# Why the field vanishes at the foot of a metal boss

**The claim:** *On a charged conductor the field is strongest where the surface bends most sharply. On a flat cathode with a hemispherical boss, that place is the rim, where boss and plane meet at a right angle.*

The figure tests this with the exact electrostatic potential of a perfectly conducting boss of radius 50 nm on an infinite plane. A distant counter-electrode supplies a uniform field $F_0 = 1$ V/nm, a value chosen for illustration and far above what macroscopic vacuum gaps usually withstand. The three orange windows in (a) are enlarged at one common scale and with one common voltage step, so the spacing of their blue lines can be compared directly. The part that decides the matter is panel (c), at the inner corner.

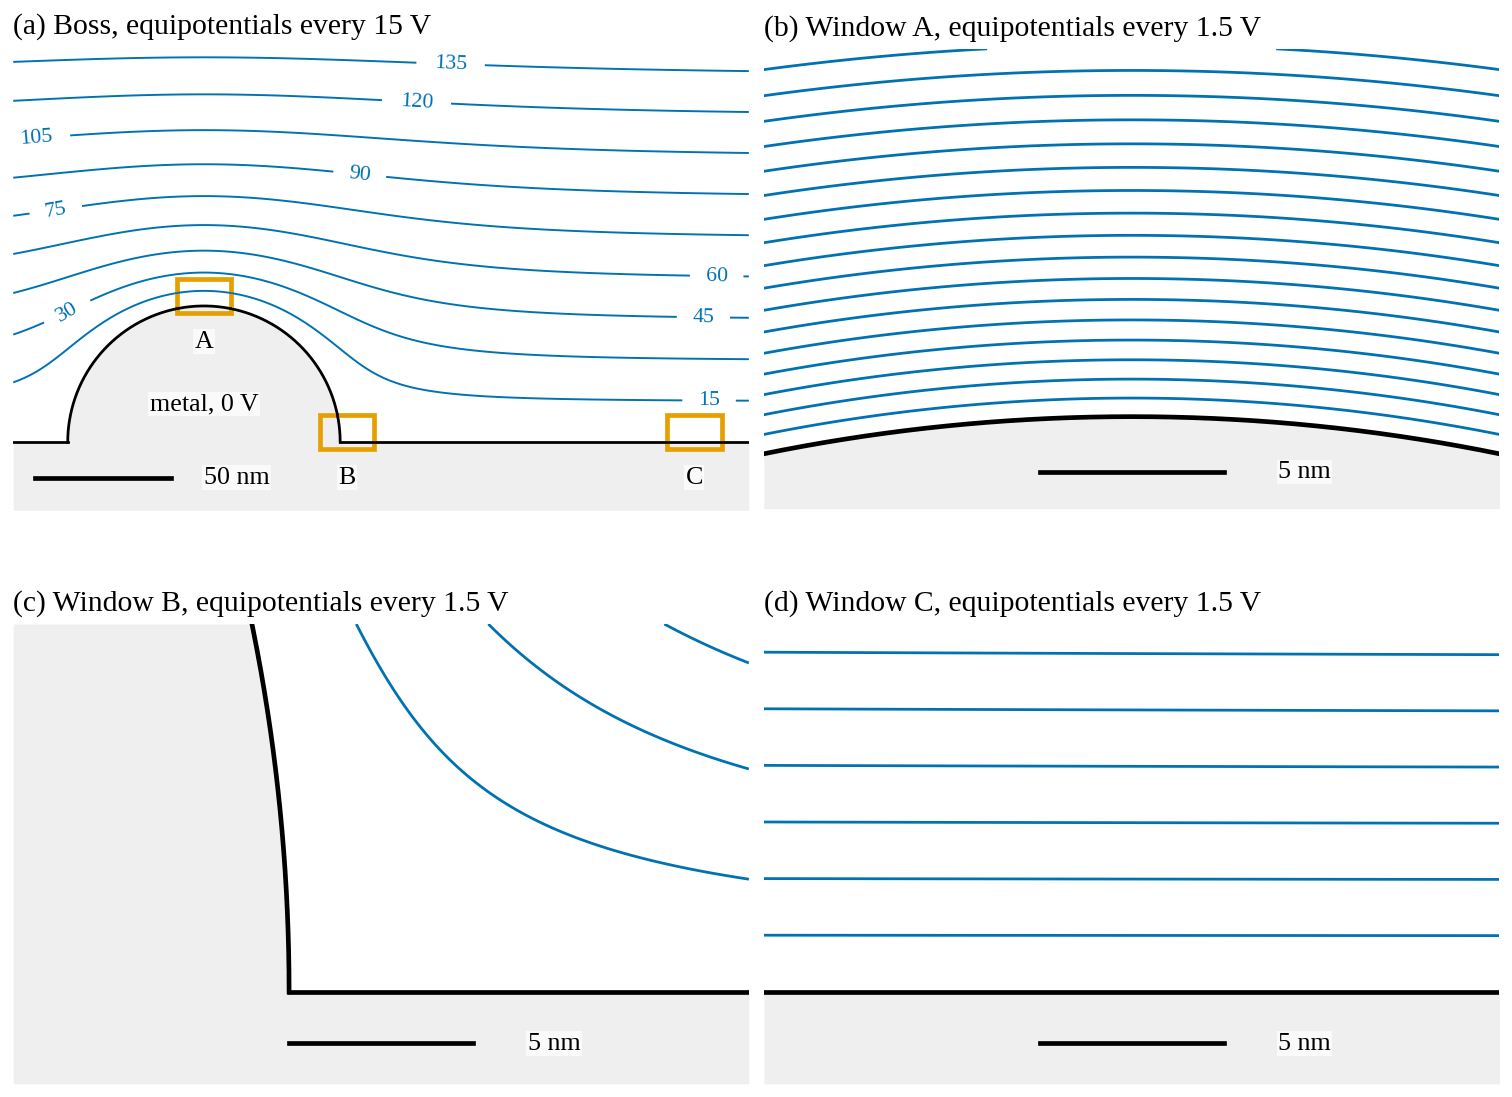

**What the corner shows.** In (c), follow the lowest blue line, at 1.5 V, from the right edge towards the boss. It starts about 3 nm above the plane, which means an average field of about 0.5 V/nm across that gap. Further left it climbs away from the plane, then turns upward alongside the boss. It never enters the corner. Now find the line of the same voltage in (b) and in (d): the sharpest bend of the whole surface has the widest empty space in front of it.

**Why the field must vanish there.** A static field meets a conductor at right angles. On the plane it is therefore vertical, and on the boss just above the rim it is almost horizontal. As the two surfaces come together, a field that stays finite and continuous would need both directions at once. Only zero satisfies both.

That argument assumes a finite field, and at an outward edge this assumption fails. The full rule depends on the angle $\beta$ that the vacuum occupies at the corner. Close to an ideal corner between two surfaces at the same potential, at distance $\rho$ from it, the leading behaviour is

$$\Phi \propto \rho^{\pi/\beta}, \qquad F \propto \rho^{\pi/\beta-1},$$

where $\Phi$ is the potential relative to the metal and $F$ the field strength. At the outer edge of a metal block, $\beta = 270^\circ$ and the field diverges as $\rho^{-1/3}$. At the rim of the boss, $\beta = 90^\circ$ and the field falls to zero in proportion to $\rho$. Both edges are right angles in the metal's outline. What separates them is which side of the outline the vacuum is on.

**A test with a ruler.** Draw a line at 45° from the corner in (c), up and to the right, and measure along it to the first and second blue lines, at 1.5 V and 3 V. The ratio of the two distances reveals how the potential grows:

| Behaviour of the field near the corner | Expected ratio |
|---|---|
| diverges as $\rho^{-1/3}$ | $2^{3/2} \approx 2.8$ |
| constant | 2 |
| proportional to $\rho$ | $\sqrt{2} \approx 1.4$ |

The drawn ratio picks out the last row. It comes out slightly larger than $\sqrt{2}$ because the corner law is a limit for small $\rho$, and several nanometres out the potential already grows a little more slowly than $\rho^2$.

The same diagonal gives the strength of the effect. Let $u$ be the horizontal distance from the rim and $y$ the height above the plane. For a right-angled corner the leading potential is $\Phi = k\,u\,y$, with field strength $F = k\rho$. The 1.5 V line crosses the diagonal near $u = y = 5.4$ nm, so

$$k \approx \frac{1.5\ \text{V}}{(5.4\ \text{nm})^2} \approx 0.05\ \text{V/nm}^2.$$

The exact limit at the corner is $3F_0/a = 0.06$ V/nm², with $a$ the boss radius. One nanometre from the rim, the surface field is thus only about 6% of the applied field. A real rim would be rounded, which replaces the exact zero by a small field. For a rounding radius of about 1 nm, that field would be of the order of a few hundredths of a volt per nanometre.

**What this does to emission.** Take an electron at the Fermi level behind a barrier of 4.5 eV, with the image force left out. It emerges where the potential has risen by 4.5 V, which is the third blue line in each enlarged panel. From the corner in (c), the nearest point of that line is about 14 nm away. Counting three lines up from the metal in (b) and (d) gives the corresponding barrier widths at the apex and on the distant plane. Since tunnelling falls off exponentially with the width and height of the barrier, the rim is effectively dark, while the smoothly curved apex emits.

**The claim, corrected:** sharpness raises the field where the metal projects into the vacuum. Where the vacuum projects into the metal, sharpness removes it.